Dear colleague,

Level shifting replaces the Fock matrix $F$ in a self-consistent-field (SCF) iteration by $F-bD$, where $D$ projects on the occupied orbitals and $b$ is an energy of your choosing. I shall derive for you which solutions attract this iteration, how large $b$ has to be, and how many steps a large $b$ costs. At the end I put numbers to these results in a small-gap model of Cr₂.

## Premises and conventions

1. The orbitals are real and are expanded in an orthonormal basis of $M$ functions. Of these orbitals $N$ are occupied, with $0<N<M$, each by $\nu$ electrons: $\nu=1$ for spin orbitals and $\nu=2$ for closed shells. The state is the real symmetric projector $D$ on the occupied space, so $D^2=D$ and $\operatorname{tr}D=N$.

2. The energy $E(D)$ is a three times continuously differentiable function of the symmetric matrix $D$. The symmetric Fock matrix $F(D)$ is defined by $dE=\nu\operatorname{tr}(F\,dD)$.

3. There is a solution $D_*$, meaning that $F_*=F(D_*)$ commutes with $D_*$. The iteration starts close to it.

4. One step takes $D$ to the projector $D'$ on the $N$ lowest eigenvectors of $F(D)-bD$. The shift $b\ge0$ is constant, and no earlier iterates are mixed in.

The matrices $F-bD$ and $F+b(1-D)$ differ by a multiple of the unit matrix and have the same eigenvectors. You may therefore think of the shift as lowering the occupied levels or as raising the empty ones.

Since $F_*$ and $D_*$ commute, they have a common eigenbasis, and I work in it. Occupied orbitals carry the index $i$ and energies $\varepsilon_i$; empty, or virtual, orbitals carry the index $a$ and energies $\varepsilon_a$. These are eigenvalues of the unshifted $F_*$. The gap is

$$\Delta=\min_a\varepsilon_a-\max_i\varepsilon_i ,$$

and I make no assumption about its sign. For a symmetric operator $Y$, the notation $Y>0$ means that all its eigenvalues are positive, and $\ell_{\min}(Y)$ and $\ell_{\max}(Y)$ are the smallest and the largest of them. A number added to an operator stands for that multiple of the identity.

## The error and its energy

A projector near $D_*$ is reached by rotating occupied orbitals into virtual ones. With the occupied block written first,

$$D=e^{A}D_*e^{-A},\qquad D_*=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad A=\begin{pmatrix}0&-X^T\\X&0\end{pmatrix}.$$

The $N(M-N)$ angles $X_{ai}$ are the error of the iterate. I treat them as one vector, with scalar product $\langle X,Y\rangle=\sum_{ai}X_{ai}Y_{ai}$ and norm $\|X\|$. The expansion $D=D_*+[A,D_*]+\tfrac12[A,[A,D_*]]+\dots$ gives

$$D-D_*=P(X)+\begin{pmatrix}-X^TX&0\\0&XX^T\end{pmatrix}+O(\|X\|^3),\qquad P(X)=\begin{pmatrix}0&X^T\\X&0\end{pmatrix}.\tag{1}$$

The virtual–occupied block of $D$, which I label $vo$, is thus $X$ to leading order, and a small $X$ is fixed uniquely by $D$.

The Fock matrix responds to a small change $\delta$ of its argument as $F(D_*+\delta)=F_*+G(\delta)+O(\|\delta\|^2)$, with $G$ linear. I define two operators on the errors:

$$(WX)_{ai}=(\varepsilon_a-\varepsilon_i)X_{ai},\qquad KX=\big[G(P(X))\big]_{vo}.\tag{2}$$

The operator $W$ is diagonal and holds the orbital energy differences. Its smallest eigenvalue is $\Delta$, and I call its largest $w_{\max}$. The operator $K$ describes how the mean field reacts to a rotation. Multiplying out the blocks gives

$$\operatorname{tr}\big[P(Y)\,G(P(X))\big]=2\langle Y,KX\rangle .$$

The left side is a mixed second derivative of $E/\nu$, so it is unchanged when $X$ and $Y$ are exchanged. Hence $K$ is symmetric.

Now insert (1) into the Taylor series

$$E-E_*=\nu\operatorname{tr}(F_*\delta)+\tfrac{\nu}{2}\operatorname{tr}\big[\delta\,G(\delta)\big]+O(\|\delta\|^3).$$

The trace of $F_*P(X)$ vanishes, because $F_*$ is diagonal and $P(X)$ has no diagonal blocks. The quadratic part of (1) contributes $\nu\sum_{ai}(\varepsilon_a-\varepsilon_i)X_{ai}^2$ to the first term. The second term contributes $\nu\langle X,KX\rangle$. Together,

$$E-E_*=\nu\langle X,HX\rangle+O(\|X\|^3),\qquad H=W+K.\tag{3}$$

So $2\nu H$ is the Hessian of the energy with respect to the angles. I write $h=\ell_{\min}(H)$ and call the solution a **stable minimum** if $h>0$ and **unstable** if $h<0$. These words refer to the rotations admitted by premise 1.

## The error map

First we need to know whether $D_*$ is a fixed point. At $D_*$ the matrix to be diagonalised is $F_*-bD_*$, with eigenvalues $\varepsilon_i-b$ and $\varepsilon_a$. The occupied orbitals are its $N$ lowest eigenvectors, separated from the rest, if and only if

$$\Delta+b>0,\qquad\text{that is,}\qquad W+b>0.\tag{4}$$

If $\Delta+b<0$, the step exchanges orbitals and leaves $D_*$ at once; if $\Delta+b=0$, it is ambiguous. Conversely, any fixed point commutes with $F-bD$ and hence with $F$. The shift therefore selects among the solutions of the unshifted problem, and it changes neither their orbitals nor their energies $E$.

Assume (4). The projector on an isolated group of eigenvalues depends analytically on the matrix. With premise 2, the map from $X$ to the next error $X'$ is then twice continuously differentiable near $X=0$.

The new projector is built from eigenvectors of $F(D)-bD$, so

$$[F(D)-bD,\;D']=0 .$$

Insert $D=D_*+P(X)$ and $D'=D_*+P(X')$ and keep the first order:

$$[F_*-bD_*,\;P(X')]+[G(P(X))-bP(X),\;D_*]=0 .$$

The $ai$ element of the first commutator is $\varepsilon_aX'_{ai}-X'_{ai}(\varepsilon_i-b)$, which is the $ai$ element of $(W+b)X'$. For any matrix $Y$, the $vo$ block of $[Y,D_*]$ is $Y_{vo}$, so the second commutator contributes $(K-b)X$. Thus $(W+b)X'+(K-b)X=0$, and by (4) we can solve for $X'$:

$$X'=TX+O(\|X\|^2),\qquad T=(W+b)^{-1}(b-K).\tag{5}$$

You can see that the shift enters twice. It enlarges the energy denominators, and, because it is built from the current $D$, it pulls the new orbitals towards the current ones. Writing $b-K=(W+b)-H$ combines the two effects:

$$T=1-B^{-1}H,\qquad B=W+b.\tag{6}$$

By (3) the energy gradient is $2\nu HX$. A step therefore subtracts the gradient, divided component by component by $2\nu(\varepsilon_a-\varepsilon_i+b)$.

## The convergence criterion

Since $B>0$, it has a positive square root, and

$$B^{1/2}TB^{-1/2}=1-B^{-1/2}HB^{-1/2}$$

is symmetric. Hence $T$ has real eigenvalues $\mu_k$, which I call multipliers, and a complete set of eigenvectors $v_k$, the modes. They obey

$$Hv_k=\lambda_kBv_k,\qquad \mu_k=1-\lambda_k.\tag{7}$$

The modes are orthogonal in the scalar product $\langle X,BY\rangle$, whose norm I write $\|X\|_B$. In $n$ linear steps the component of the error along $v_k$ is multiplied by $\mu_k^n$. Every initial error therefore decays if and only if the rate

$$\rho=\max_k|\mu_k|=\max(1-\lambda_{\min},\;\lambda_{\max}-1)\tag{8}$$

is below 1, which means $0<\lambda_k<2$ for all $k$. A smaller $\rho$ means faster convergence.

By the Rayleigh–Ritz principle, $\lambda_{\min}$ and $\lambda_{\max}$ are the minimum and the maximum over $X\ne0$ of

$$Q(X)=\frac{\langle X,HX\rangle}{\langle X,(W+b)X\rangle}.\tag{9}$$

The denominator is positive. So $\lambda_{\min}>0$ is equivalent to $H>0$, and $\lambda_{\max}<2$ is equivalent to $2B-H>0$. Since $2B-H=W-K+2b$, we have the central result: **the linearised iteration converges to $D_*$ from every initial error if and only if**

$$W+K>0\qquad\text{and}\qquad W-K+2b>0.\tag{10}$$

The two operators add up to $2(W+b)$. Whenever both inequalities hold, (4) holds too, and you need not check it separately.

The result carries over to the nonlinear iteration. The orthogonality of the modes gives $\|TX\|_B\le\rho\|X\|_B$. The remainder in (5) is bounded by $C\|X\|_B^2$ in some ball around the solution, with a constant $C$, so

$$\|X'\|_B\le\big(\rho+C\|X\|_B\big)\|X\|_B .$$

Let $\rho<1$, and let the starting error $X_0$ lie in that ball with $C\|X_0\|_B<1-\rho$. The bracket is then below 1 at the first step and decreases afterwards. The error tends to zero and the bracket tends to $\rho$; I call such a solution attractive. If $\rho>1$, the fixed point is unstable under the iteration, by Lyapunov's theorem on linearised instability. The case $\rho=1$ is left undecided by the linearisation.

## What the two conditions mean

The first condition in (10) does not contain $b$. If $h<0$, the quotient (9) is negative for some $X$, so one multiplier exceeds 1 for every shift that satisfies (4). The error along that mode grows without changing sign. No shift makes an unstable solution attractive.

The second condition concerns overshooting. If $W-K+2b$ has a negative eigenvalue, one multiplier lies below $-1$, and the error along that mode grows while changing sign at every step.

This condition also governs the energy. Let $s=X'-X$ be the linear step, so that $HX=-Bs$ by (6). Then

$$\langle X',HX'\rangle=\langle X,HX\rangle-2\langle s,Bs\rangle+\langle s,Hs\rangle ,$$

and (3) gives, to second order,

$$E(D')-E(D)=-\nu\langle s,(W-K+2b)s\rangle.\tag{11}$$

When the second condition holds, every nonzero step lowers the energy to this order, whatever the sign of $h$. A falling energy in your output is therefore no proof that the nearby solution is a minimum.

Without a shift, (10) reads $W+K>0$ and $W-K>0$. Apply both to the single rotation from the highest occupied to the lowest virtual orbital, and call the corresponding diagonal element of the response $K_0$. You obtain the necessary condition $|K_0|<\Delta$. If the gap is smaller than a positive $K_0$, the unshifted iteration fails even at a stable minimum.

## The threshold and the cost of a large shift

The second condition in (10) is equivalent to

$$b>b_c,\qquad b_c=\tfrac12\,\ell_{\max}(K-W).\tag{12}$$

In a finite basis $b_c$ is finite. **Every stable minimum is therefore attractive for all $b>b_c$.** If $b_c<0$, it needs no shift.

This includes stable minima with $\Delta<0$, in which an empty level lies below an occupied one. Indeed $K-W=H-2W$, and its expectation value for the rotation across the gap is at least $h-2\Delta$. Hence $b_c\ge h/2-\Delta>-\Delta$, and (4) is met. To learn whether a converged solution fills the lowest levels, you must inspect the eigenvalues of the unshifted $F_*$.

To find the rate at large $b$, let $h>0$ and take $\|X\|=1$ in (9). The numerator is at least $h$, and the denominator lies between $b+\Delta$ and $b+w_{\max}$. This gives a lower bound on $\lambda_{\min}$. Choosing for $X$ the lowest eigenvector of $H$, for which the numerator equals $h$, gives an upper bound:

$$\frac{h}{b+w_{\max}}\le\lambda_{\min}\le\frac{h}{b+\Delta}.\tag{13}$$

Once $b\ge\ell_{\max}(K)$, the operator $b-K=B-H$ has no negative eigenvalue. Then $Q\le1$, no multiplier is negative, and $\rho=1-\lambda_{\min}$. Both bounds in (13) are $h/b+O(b^{-2})$, so

$$\rho=1-\frac{\ell_{\min}(W+K)}{b}+O(b^{-2}).\tag{14}$$

In the linear iteration, the number of steps that guarantees a reduction of $\|X\|_B$ by a factor $f$ is

$$n=\frac{\ln f}{-\ln\rho},\tag{15}$$

rounded up. For large $b$ this grows as $(b/h)\ln f$. The cost is proportional to the shift and inversely proportional to the smallest curvature of the energy.

For $h<0$ the same argument gives (13) with the two bounds exchanged. The largest multiplier is then $1+|h|/b+O(b^{-2})$, so a large shift also slows the departure from an unstable solution.

Between the threshold and the slow regime lies a best shift. Let $h>0$ and $b_c\ge0$. Every quotient (9) is positive and decreases strictly with $b$, and so do $\lambda_{\min}$ and $\lambda_{\max}$. In (8) the first entry therefore rises with $b$ while the second falls, and $\rho$ is smallest where they meet:

$$\lambda_{\min}+\lambda_{\max}=2,\qquad\text{that is,}\qquad\mu_{\min}=-\mu_{\max}.\tag{16}$$

At $b_c$ the sum exceeds 2, because $\lambda_{\max}=2$ there, and it tends continuously to zero as $b\to\infty$. Equation (16) thus has a single root $b_{\rm opt}$, and this root lies above $b_c$.

## When to stop

Along a mode the step is $s=-\lambda_kX$. Along the mode with $\lambda_{\min}$, the remaining error is therefore $1/\lambda_{\min}$ times the step, a factor that grows as $b/h$. If you stop at a fixed tolerance on the change of $D$, you admit a larger error the more you shift.

The commutator of $F$ and $D$ avoids this dependence. To first order it equals $[F_*,P(X)]+[G(P(X)),D_*]$, and its $vo$ block is $r=(W+K)X$. At a stable minimum we can invert this relation and use (3). To leading order,

$$\|X\|\le\frac{\|r\|}{h},\qquad E-E_*=\nu\langle r,H^{-1}r\rangle\le\frac{\nu\|r\|^2}{h}.$$

Neither bound contains $b$, so a tolerance on $r$ means the same for every shift you try.

## A small-gap model of Cr₂

I take a model dimer patterned on Cr₂. It has two identical sites, each with five $d$ orbitals, one $s$ orbital and six electrons, and I treat it as a closed shell: $M=12$, $N=6$, $\nu=2$. Its form and all its parameters are assumed, so the results belong to the model and are not properties of the real molecule.

Each orbital couples to its partner on the other site through a matrix element $-t_m$. This defines six channels $m$. I assume $t_\delta$ = 0.2 eV for the two $\delta$ channels, $t_\pi$ = 0.8 eV for the two $\pi$ channels, 1.2 eV for the $d\sigma$ channel and 1.6 eV for the $s\sigma$ channel.

Let $D_m$ be the $2\times2$ block of $D$ for channel $m$ in the site basis, and let $\sigma_x$ and $\sigma_z$ be Pauli matrices. Then $q_m=\operatorname{tr}(\sigma_zD_m)$ is half the difference between the two site populations in that channel, and $q=\sum_mq_m$ is the number of electrons moved from one site to the other. The model energy is

$$E=-2\sum_mt_m\operatorname{tr}(\sigma_xD_m)+gq^2-J\sum_mq_m^2 .$$

I assume $g$ = 1.0 eV for the cost of net charge transfer and $J$ = 0.05 eV for a term that favours the polarisation of individual channels. By premise 2, the Fock matrix is block diagonal, with

$$F_m=-t_m\sigma_x+(gq-Jq_m)\sigma_z .$$

Filling the six bonding orbitals gives $D_m=(1+\sigma_x)/2$ and $q_m=0$. This commutes with $F_m$ and is our solution. The levels are $\mp t_m$, so the gap is $\Delta=2t_\delta$ = 0.400 eV.

**The operators.** Six of the 36 rotations mix the bonding and antibonding orbitals of one channel, by angles $\theta_m$. Since $\sigma_z$ turns a bonding orbital into its antibonding partner, $q_m=2\theta_m$ to first order, and the $vo$ element of the change in $F_m$ is $gq-Jq_m$. On these six angles, (2) becomes

$$W=\operatorname{diag}(w_m),\qquad w_m=2t_m,\qquad K=2g\,ee^T-2J,$$

where $e$ is the column of six ones. The other 30 rotations connect different channels $m$ and $m'$ and leave every $D_m$ unchanged to first order. For them $K=0$, and the multipliers are $b/(b+t_m+t_{m'})$. They are nonnegative and below 1. With $g>J>0$ they lie between the values of $1-Q$ for the $s\sigma$ rotation and for opposite rotations of the two $\delta$ channels. Both extreme multipliers therefore belong to the six angles $\theta_m$.

You can check (5) directly here. At finite angles, $D_m=(1+\sigma_x\cos2\theta_m+\sigma_z\sin2\theta_m)/2$ and $q=\sum_m\sin2\theta_m$. Each block of $F-bD$ has one level below $-b/2$ and one above, so the step occupies the lower level of each block. Its angle obeys

$$\tan2\theta_m'=\frac{(b+2J)\sin2\theta_m-2gq}{w_m+b\cos2\theta_m}.$$

For small angles this is $(w_m+b)\theta_m'=(b+2J)\theta_m-2g\sum_{m'}\theta_{m'}$, which is (5) with the operators above.

**The slow mode.** The term $2g\,ee^T$ has no negative eigenvalue, so $H\ge\Delta-2J$. Equality is reached when the two $\delta$ channels rotate by opposite angles, which moves no net charge. Hence $h=\Delta-2J$ = 0.300 eV, and the solution is a stable minimum. The same rotation attains the upper bound in (13), so

$$\mu_{\max}=\frac{b+2J}{b+\Delta}=1-\frac{h}{b+\Delta}.$$

**The overshooting mode.** By (9), a number $\mu$ lies below $\mu_{\min}$ if and only if $b-K-\mu(W+b)>0$. This operator is $\Lambda-2g\,ee^T$, with diagonal entries $\Lambda_m=b+2J-\mu(w_m+b)$ that must be positive. Multiplying on both sides by $\Lambda^{-1/2}$ gives the identity minus a matrix of rank one, whose nonzero eigenvalue is $2g\sum_m1/\Lambda_m$. Positivity is lost when this eigenvalue reaches 1. So $\mu_{\min}$ is the root, with all denominators positive, of

$$2g\sum_m\frac{1}{b+2J-\mu(w_m+b)}=1.\tag{17}$$

Putting $\mu=-1$ in (17) gives the threshold, $b_c$ = 5.19 eV. Replacing all six $w_m$ by their largest or their smallest value shows that $b_c$ lies between $6g-J-w_{\max}/2$ and $6g-J-\Delta/2$. The threshold is thus set by the cost of moving charge in six channels together, and here it is 13.0 times the gap. Putting $\mu=-\mu_{\max}$ in (17) gives the best shift, $b_{\rm opt}$ = 5.37 eV.

The table lists the extreme multipliers, the large-shift estimate (14) of the rate, and the number of steps (15) for an error reduction by $f$ = 10⁶.

| $b$ (eV) | $\mu_{\min}$ | $\mu_{\max}$ | $1-h/b$ | steps |
|---|---|---|---|---|
| 0 | −13.8 | 0.250 | – | diverges |
| 5 | −1.06 | 0.9444 | – | diverges |
| 5.37 | -0.9480 | 0.9480 | 0.9441 | 259 |
| 10 | −0.164 | 0.9712 | 0.9700 | 472 |
| 30 | 0.572 | 0.9901 | 0.9900 | 1394 |
| 100 | 0.866 | 0.9970 | 0.9970 | 4617 |

Without a shift, a small charge imbalance along the overshooting mode changes sides at every step and grows by a factor of 13.8, although the solution is a stable minimum. A shift of 5 eV, more than ten times the gap, still leaves $\mu_{\min}$ below $-1$. From $b_{\rm opt}$ upwards the rate is $\rho=\mu_{\max}$, set by the opposite polarisation of the two $\delta$ channels, and it approaches $1-h/b$ as (14) requires. At $b$ = 100 eV you reach the same minimum in 4617 steps instead of 259, and the error remaining along the slow mode is 335 times the step that you see.

The rising curve of $\mu_{\min}$ crosses $-1$ at $b_c$ = 5.19 eV, and only to the right of this point does the iteration converge. The plot shows both extreme multipliers of the model against the shift on a logarithmic axis, with $g$ = 1.0 eV, $J$ = 0.05 eV and the couplings $t_m$ held fixed. You can see that $\mu_{\max}$ is already close to 1 at the threshold, and that the shift which cures the overshooting pushes it closer still.

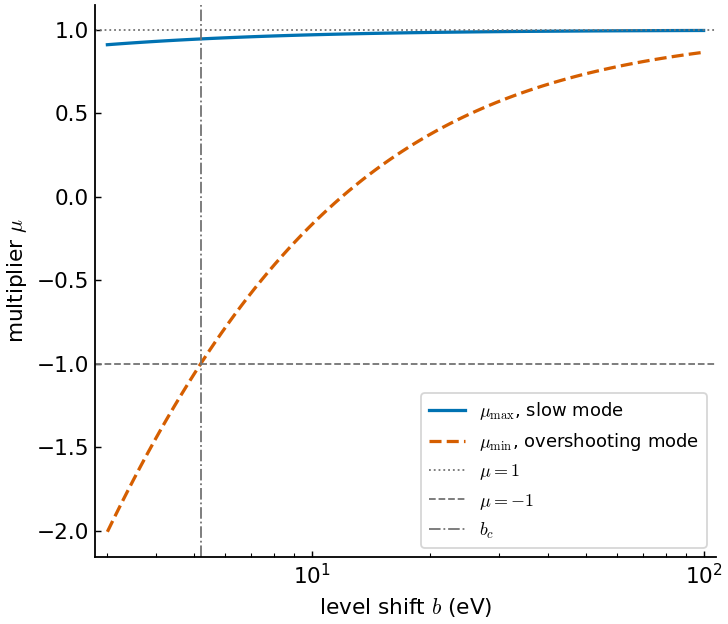

